# Vacuum polarisation in a lepton moment, from spacelike momenta

A lepton of mass $m$ (the muon, say) has the anomaly $a=F_2(0)$. Its virtual photon carries a loop of charged particles of mass $M$. The main case is a structureless charged scalar, the point-pion model. A spin-1/2 loop is carried along beside it.

**Conventions.** $\hbar=c=1$, metric $(+,-,-,-)$, $e^2=4\pi\alpha$, and $Q^2=-k^2>0$ for a spacelike photon momentum $k$. One insertion changes the photon propagator by the factor $1+\Delta\alpha(k^2)$, where $\Delta\alpha=-\Pi_{\rm ren}$ and $\Delta\alpha(0)=0$. All results are of first order in $\Delta\alpha$.

**Claim.**
$$a=\frac{\alpha}{\pi}\int_0^1dx\,(1-x)\,\Delta\alpha(t),\qquad t=-\frac{x^2m^2}{1-x}.\tag{1}$$
For $M=m$ and a one-loop insertion,
$$a_{\rm scalar}=\Big(\frac{\alpha}{\pi}\Big)^2\Big(\frac{\pi^2}{4}-\frac{355}{144}\Big),\qquad a_{\rm spin\,1/2}=\Big(\frac{\alpha}{\pi}\Big)^2\Big(\frac{119}{36}-\frac{\pi^2}{3}\Big).\tag{2}$$

## The shared starting integral

Both routes need the definition of $a$ as a loop integral. Let $q=p'-p$ and $R=p+p'$. The vertex correction is
$$\Lambda^\mu=-ie^2\!\int\!\frac{d^4k}{(2\pi)^4}\,\frac{\Delta\alpha(k^2)}{k^2}\,\frac{\gamma^\alpha(\not p'+\not k+m)\gamma^\mu(\not p+\not k+m)\gamma_\alpha}{(k^2+2k\cdot p')(k^2+2k\cdot p)} .$$
The $k^\alpha k^\beta$ part of the propagator is left out: on shell, $(\not p+\not k-m)^{-1}\not k\,u(p)=u(p)$, so that part yields a multiple of $\gamma^\mu$ and no $F_2$.

**Predict.** The Gordon identity reads $R^\mu=2m\gamma^\mu-i\sigma^{\mu\nu}q_\nu$ between spinors. If $\Lambda^\mu$ contains $c\,R^\mu$, what is $F_2$?

*Answer.* $F_2$ multiplies $i\sigma^{\mu\nu}q_\nu/2m$, so $F_2=-2mc$. It suffices to collect $R^\mu$ and drop multiples of $\gamma^\mu$. Write $\doteq$ for equality in this sense.

The numerator contracts to
$$-2(\not p+\not k)\gamma^\mu(\not p'+\not k)+4m(R+2k)^\mu-2m^2\gamma^\mu .$$
Combine the two lepton denominators as $\int_0^1dy\,(k^2+2k\cdot P)^{-2}$ with $P=yp'+(1-y)p$. Lorentz covariance allows the replacements
$$k^\mu\to A\,P^\mu,\qquad k^\mu k^\nu\to B\,g^{\mu\nu}+C\,P^\mu P^\nu .$$
As $q\to0$, $P^2\to m^2$ and $A,B,C$ no longer depend on $y$. On the left, $\not P=m-(1-y)\not q$; on the right, $\not P=m+y\not q$. Further, $\gamma^\mu\not q-\not q\gamma^\mu\doteq2R^\mu$ and $\not q\gamma^\mu\not q\doteq0$. After averaging over $y$:

- order $k^0$: $-4mR^\mu+4mR^\mu=0$;
- order $k^1$: $A(-6m+4m)R^\mu=-2mA\,R^\mu$;
- order $k^2$: $-2mC\,R^\mu$, while $B$ multiplies $\gamma^\mu$.

Hence $c\propto-2m(A+C)$, and
$$a=-4ie^2m^2(A+C),\tag{3}$$
where $A$ and $C$ are the coefficients of $p^\mu$ and $p^\mu p^\nu$ in the integrals of $k^\mu$ and $k^\mu k^\nu$ with weight
$$\frac{d^4k}{(2\pi)^4}\,\frac{\Delta\alpha(k^2)}{k^2}\,\frac1{(k^2+2k\cdot p)^2},\qquad p^2=m^2 .$$

# Route 1: cuts and massive photons

## Step 1. The loop as a sum over masses

Unitarity gives the imaginary part of $\Delta\alpha$ at $k^2=s>4M^2$. Let $v=\sqrt{1-4M^2/s}$. The pair phase space is $v/8\pi$, and the average over three photon polarisations gives
$$\mathrm{Im}\,\Delta\alpha(s)=-\frac{e^2v}{48\pi s}\,T,\qquad T=-\sum J_\mu J^{\mu*}.$$
For scalars $J=p_1-p_2$ and $T=s-4M^2=sv^2$. For spin 1/2 the trace is $T=4s+8M^2=2s(3-v^2)$. So
$$\mathrm{Im}\,\Delta\alpha=-\frac{\alpha}{3}R(s),\qquad R_{\rm scalar}=\frac{v^3}{4},\qquad R_{\rm spin\,1/2}=\frac{v(3-v^2)}{2}.$$
Since $\Delta\alpha(0)=0$, the once-subtracted dispersion relation is
$$\Delta\alpha(-Q^2)=\frac{\alpha}{3\pi}\,Q^2\!\int_{4M^2}^\infty\!\frac{ds\,R(s)}{s(s+Q^2)} .\tag{4}$$

**Predict.** Divide by $k^2=-Q^2$. What does the photon line turn into?

*Answer.*
$$\frac{\Delta\alpha(k^2)}{k^2}=\frac{\alpha}{3\pi}\int\frac{ds}{s}\,R(s)\,\frac{1}{k^2-s},$$
a positive superposition of propagators with squared mass $s$.

## Step 2. One massive photon

Replace $\Delta\alpha/k^2$ in (3) by $1/(k^2-s)$. A Feynman parameter $x$ gives
$$\frac{1}{(k^2-s)(k^2+2k\cdot p)^2}=\int_0^1\frac{2x\,dx}{[(k+xp)^2-x^2m^2-(1-x)s]^3}.$$
With $\ell=k+xp$, the contribution to $A$ is $-x$ and that to $C$ is $x^2$, each times
$$\int\frac{d^4\ell}{(2\pi)^4}\frac1{(\ell^2-\Delta)^3}=\frac{-i}{32\pi^2\Delta},\qquad \Delta=x^2m^2+(1-x)s .$$
Equation (3) then yields
$$a(s)=\frac{\alpha}{\pi}\int_0^1dx\,\frac{(1-x)\,x^2m^2}{x^2m^2+(1-x)s}.$$
At $s=0$ this is $\alpha/2\pi$, the one-loop anomaly.

**Predict.** Which $Q^2$ makes the fraction $x^2m^2/[x^2m^2+(1-x)s]$ equal to $Q^2/(Q^2+s)$?

*Answer.* $Q^2=x^2m^2/(1-x)$. Sum over $s$ with weight $(\alpha/3\pi)R/s$ and exchange the integrals, whose integrand is positive. The $s$ integral is (4), and (1) follows.

## Step 3. Equal masses, cut variable last

In the variable $v$, (4) reads
$$\Delta\alpha=\frac{2\alpha}{3\pi}\int_0^1\frac{v\,R\,dv}{\beta^2-v^2},\qquad \beta^2=1+\frac{4M^2}{Q^2}.$$
Define
$$T_n=\int_0^1dx\,(1-x)\int_0^1\frac{v^n\,dv}{\beta^2-v^2} .$$
Then
$$a_{\rm scalar}=\Big(\frac{\alpha}{\pi}\Big)^2\frac{T_4}{6},\qquad a_{\rm spin\,1/2}=\Big(\frac{\alpha}{\pi}\Big)^2\Big(T_2-\frac{T_4}{3}\Big).\tag{5}$$

**Predict.** Set $M=m$ and $Q^2=x^2m^2/(1-x)$. Does the square root in $\beta$ survive?

*Answer.* No: $\beta^2=(x^2+4-4x)/x^2$, so $\beta=(2-x)/x$.

Let $y=1/\beta$ (a new use of the letter) and $p=vy$ (now a number). Exchanging the order of integration gives
$$T_n=\int_0^1\frac{p^n\,dp}{1-p^2}\,W_n(p),\qquad W_n=\int_p^1\frac{2(1-y)\,dy}{y^{n-1}(1+y)^3}.$$
Partial fractions give, with $\lambda=\ln\frac{2p}{1+p}$,
$$W_2=\frac32-\frac{2}{(1+p)^2}-\frac{2}{1+p}-2\lambda,$$
$$W_4=\frac{25}{2}+\frac1{p^2}-\frac8p-\frac2{(1+p)^2}-\frac{10}{1+p}-18\lambda .$$

**Predict.** Where will $\pi^2$ come from?

*Answer.* From the logarithm over $1-p^2$. With $r=(1-p)/(1+p)$,
$$\int_0^1\frac{\lambda\,dp}{1-p^2}=\frac12\int_0^1\frac{\ln(1-r)}{r}\,dr=-\frac{\pi^2}{12}.$$
Use $p^2/(1-p^2)=1/(1-p^2)-1$ and $p^4/(1-p^2)=1/(1-p^2)-1-p^2$. Integration by parts gives
$$\int_0^1\lambda\,dp=-\ln2,\qquad\int_0^1(1+p^2)\lambda\,dp=\frac16-\frac43\ln2 .$$
The logarithmic parts of $T_2$ and $T_4$ are therefore $\frac{\pi^2}{6}-2\ln2$ and $\frac{3\pi^2}{2}+3-24\ln2$. In the rational parts the factor $1-p$ cancels. With $h=1+p$ they are
$$-\frac12\int_1^2\!\Big(3-\frac4h-\frac1{h^2}+\frac2{h^3}\Big)dh=-\frac{13}{8}+2\ln2,$$
$$-\int_1^2\!\Big(\frac{25}{2}h^2-43h+52-\frac{24}{h}+\frac{3}{2h^2}+\frac1{h^3}\Big)dh=-\frac{427}{24}+24\ln2 .$$
The terms in $\ln2$ cancel:
$$T_2=\frac{\pi^2}{6}-\frac{13}{8},\qquad T_4=\frac{3\pi^2}{2}-\frac{355}{24}.\tag{6}$$
Insert these in (5) to obtain (2).

# Route 2: Euclidean angles

This route uses neither cuts nor a dispersion relation. It starts again from (3).

## Step 1. Project and rotate

Contracting the tensor integrals with $p$ and $g$ turns (3) into
$$a=-4ie^2\!\int\!\frac{d^4k}{(2\pi)^4}\frac{\Delta\alpha(k^2)}{k^2}\;\frac{k\cdot p+\frac13\big[4(k\cdot p)^2/m^2-k^2\big]}{(k^2+2k\cdot p)^2}.$$
In the rest frame of $p$ rotate $k^0=iK_4$. Then $d^4k=i\,d^4K$, $k^2=-K^2$ and $k\cdot p=imKc$, with $c=\cos\theta$. Let $\kappa=K/m$ and denote the average over directions by
$$\langle f\rangle=\frac2\pi\int_0^\pi f\,\sin^2\theta\,d\theta .$$
Since $d^4K=\pi^2K^2\,dK^2$ after averaging,
$$a=\frac\alpha\pi\int_0^\infty\frac{dK^2}{K^2}\,\Delta\alpha(-K^2)\,G,\qquad G=-\Big\langle\frac{i\kappa c+\frac13\kappa^2(1-4c^2)}{(\kappa-2ic)^2}\Big\rangle .$$

## Step 2. Average over the angle

The Chebyshev polynomials obey $\sum_n\tau^nU_n(c)=1/(1-2\tau c+\tau^2)$ and $\langle U_n\rangle=\delta_{n0}$.

**Predict.** Which choice of $\tau$ turns the generating function into $1/(\kappa-2ic)$?

*Answer.* $\tau=i\sigma$ with $0<\sigma<1$ and $\kappa=(1-\sigma^2)/\sigma$. Then $1/(\kappa-2ic)=\sigma\sum_n(i\sigma)^nU_n(c)$.

With $X=\kappa-2ic$ this gives
$$\Big\langle\frac1X\Big\rangle=\sigma,\qquad\Big\langle\frac1{X^2}\Big\rangle=-\frac{d\sigma}{d\kappa}=\frac{\sigma^2}{1+\sigma^2}.$$
Eliminate $c$ by $ic=(\kappa-X)/2$. The quantity to average becomes
$$\frac{\kappa^2}{2X^2}-\frac{\kappa}{2X}+\frac{\kappa^2}{3}\Big[\frac{1+\kappa^2}{X^2}-\frac{2\kappa}{X}+1\Big].$$
Let $u=\sigma^2$, so that $\kappa\sigma=1-u$ and $\kappa^2=(1-u)^2/u$. The first two terms average to $-u(1-u)/(1+u)$. The bracket averages to $3u^2/(1+u)$. Therefore
$$G=\frac{u(1-u)}{1+u}-\frac{u(1-u)^2}{1+u}=\frac{u^2(1-u)}{1+u}.$$

**Predict.** What remains after changing the variable from $K^2$ to $u$?

*Answer.* From $K^2=m^2(1-u)^2/u$,
$$\frac{dK^2}{K^2}=-\frac{1+u}{u(1-u)}\,du,$$
so the measure times $G$ is $u\,du$ on $0<u<1$. With $u=1-x$ this is $(1-x)\,dx$ at $K^2=x^2m^2/(1-x)$, which is (1).

## Step 3. The bubble from its Feynman diagrams

A gauge-invariant regulator makes the polarisation tensor $(k^2g^{\mu\nu}-k^\mu k^\nu)\Delta\alpha$ before subtraction. The $k^\mu k^\nu$ term therefore fixes $\Delta\alpha$.

**Predict.** Does the scalar seagull diagram matter for this term?

*Answer.* No. It is proportional to $g^{\mu\nu}$.

In the scalar bubble, the shift $\ell\to\ell-zk$ turns $(2\ell+k)^\mu(2\ell+k)^\nu$ into $(1-2z)^2k^\mu k^\nu$ plus terms without $k^\mu k^\nu$. The spin-1/2 trace, with its loop sign, gives $8z(1-z)$ in the same place. The remaining integral is
$$\int\frac{d^4\ell}{(2\pi)^4}\frac1{(\ell^2-\Delta)^2}=\frac{i}{16\pi^2}(\text{const}-\ln\Delta),\qquad \Delta=M^2+z(1-z)Q^2 .$$
Subtraction at $Q^2=0$ removes the constant:
$$\Delta\alpha=\frac{\alpha}{4\pi}\int_0^1dz\,w(z)\ln\Big(1+z(1-z)\frac{Q^2}{M^2}\Big),\tag{7}$$
with $w=(1-2z)^2$ for the scalar and $w=8z(1-z)$ for spin 1/2. Set $v=1-2z$ and integrate by parts. With $\beta^2=1+4M^2/Q^2$ and
$$S_n=\int_0^1\frac{v^n\,dv}{\beta^2-v^2},\qquad L=\ln\frac{\beta+1}{\beta-1},$$
the results are
$$\Delta\alpha_{\rm scalar}=\frac{\alpha}{6\pi}S_4,\qquad\Delta\alpha_{\rm spin\,1/2}=\frac\alpha\pi\Big(S_2-\frac{S_4}{3}\Big),$$
$$S_2=-1+\frac{\beta L}{2},\qquad S_4=-\frac13-\beta^2+\frac{\beta^3L}{2}.$$

## Step 4. Equal masses, momentum variable last

For $M=m$, $\beta=(2-x)/x$ and $L=-\ln(1-x)$. Expand in powers of $x$:
$$(1-x)\beta=\frac2x-3+x,\qquad(1-x)\beta^2=\frac4{x^2}-\frac8x+5-x,$$
$$(1-x)\beta^3=\frac8{x^3}-\frac{20}{x^2}+\frac{18}{x}-7+x .$$
Single terms diverge at $x=0$, so start each integral at $\varepsilon$. Let $J_n=\int_\varepsilon^1x^{-n}\ln(1-x)\,dx$. Up to terms that vanish with $\varepsilon$,
$$J_3=\frac14-\frac1\varepsilon+\frac12\ln\varepsilon,\quad J_2=-1+\ln\varepsilon,\quad J_1=-\frac{\pi^2}{6},\quad J_0=-1,\quad J_{-1}=-\frac34 .$$

**Predict.** What must happen to $1/\varepsilon$ and $\ln\varepsilon$?

*Answer.* They must cancel, since $S_4\to0$ as $x\to0$. The sums are
$$\int_0^1(1-x)S_2\,dx=-\frac12-\frac12\Big(\frac94-\frac{\pi^2}{3}\Big)=\frac{\pi^2}{6}-\frac{13}{8},$$
$$\int_\varepsilon^1(1-x)S_4\,dx\to-\frac16-\Big(\frac12+\frac4\varepsilon+8\ln\varepsilon\Big)-\frac12\Big(\frac{113}{4}-3\pi^2-\frac8\varepsilon-16\ln\varepsilon\Big)=\frac{3\pi^2}{2}-\frac{355}{24}.$$
One sixth of the second integral is the scalar coefficient in (2). The first minus one third of the second is the spin-1/2 coefficient.

# Numbers for the scalar loop

The equal-mass coefficients of $(\alpha/\pi)^2$ are 0.002123 for the scalar and 0.015687 for spin 1/2.

**Predict.** Make the scalar heavier than the lepton. Does $a$ rise or fall?

*Answer.* It falls. At fixed $Q^2$ the logarithm in (7) decreases with $M$, while the weight $1-x$ in (1) stays the same.

The fall of $a$ with the loop mass, just read off from (7), is plotted here as the coefficient of $(\alpha/\pi)^2$ against $M/m$ for both kinds of loop, on logarithmic axes. Both curves fall over the whole range, and the scalar stays below spin 1/2. At the vertical line $M=m$ they pass through the two values in (2).

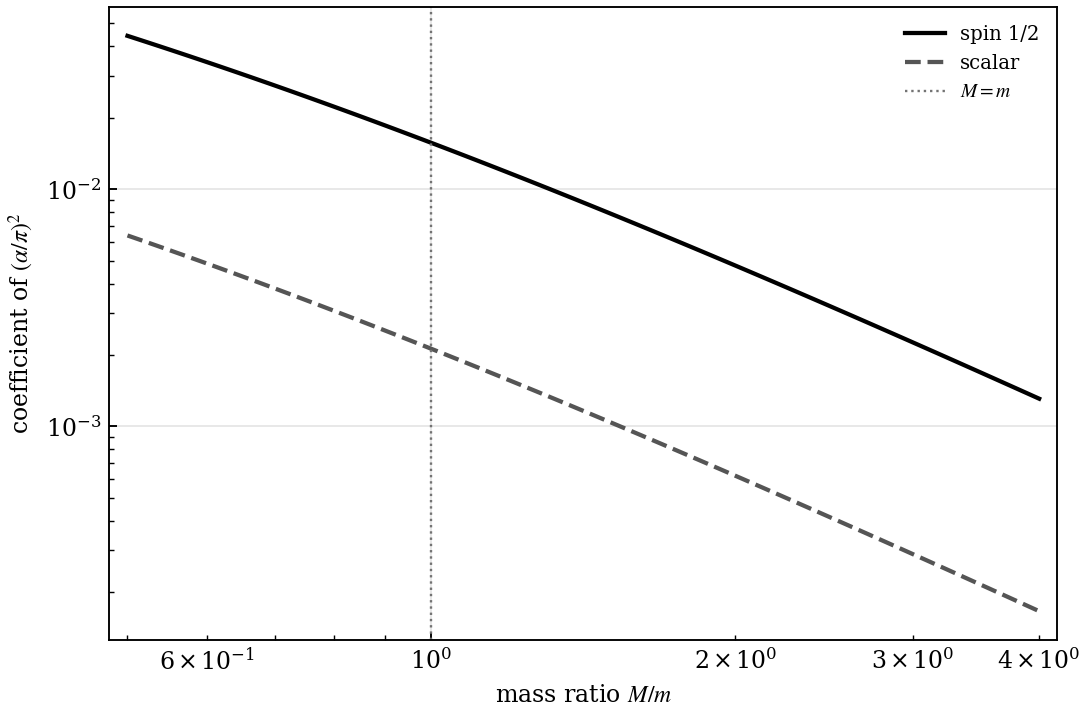

For a model scalar with the assumed mass ratio $M/m=$ 1.3, (1) and (7) give the coefficient 0.001349. The model anomaly is $a=$ 7.28 × 10⁻⁹.

# What each route assumes

**Both routes** take a free lepton on its mass shell, one insertion to first order, and the vertex integral (3). Equation (2) adds $M=m$ and a one-loop bubble of structureless particles. The two routes share the Dirac algebra that leads to (3); the steps after it are separate.

**Route 1** assumes unitarity, which fixes $R(s)$ from pair production, and analyticity of $\Delta\alpha$ outside the cut $s\ge4M^2$. It also needs the integral in (4) to converge and the contour at infinity to drop out after one subtraction. The exchange of integrals rests on $R\ge0$.

**Route 2** assumes that the $k^0$ contour can be rotated without crossing a singularity and that the arcs at infinity vanish. Its master formula then needs $\Delta\alpha$ at spacelike momenta alone, with no positivity condition. Its bubble calculation assumes a regulator that keeps the polarisation tensor transverse.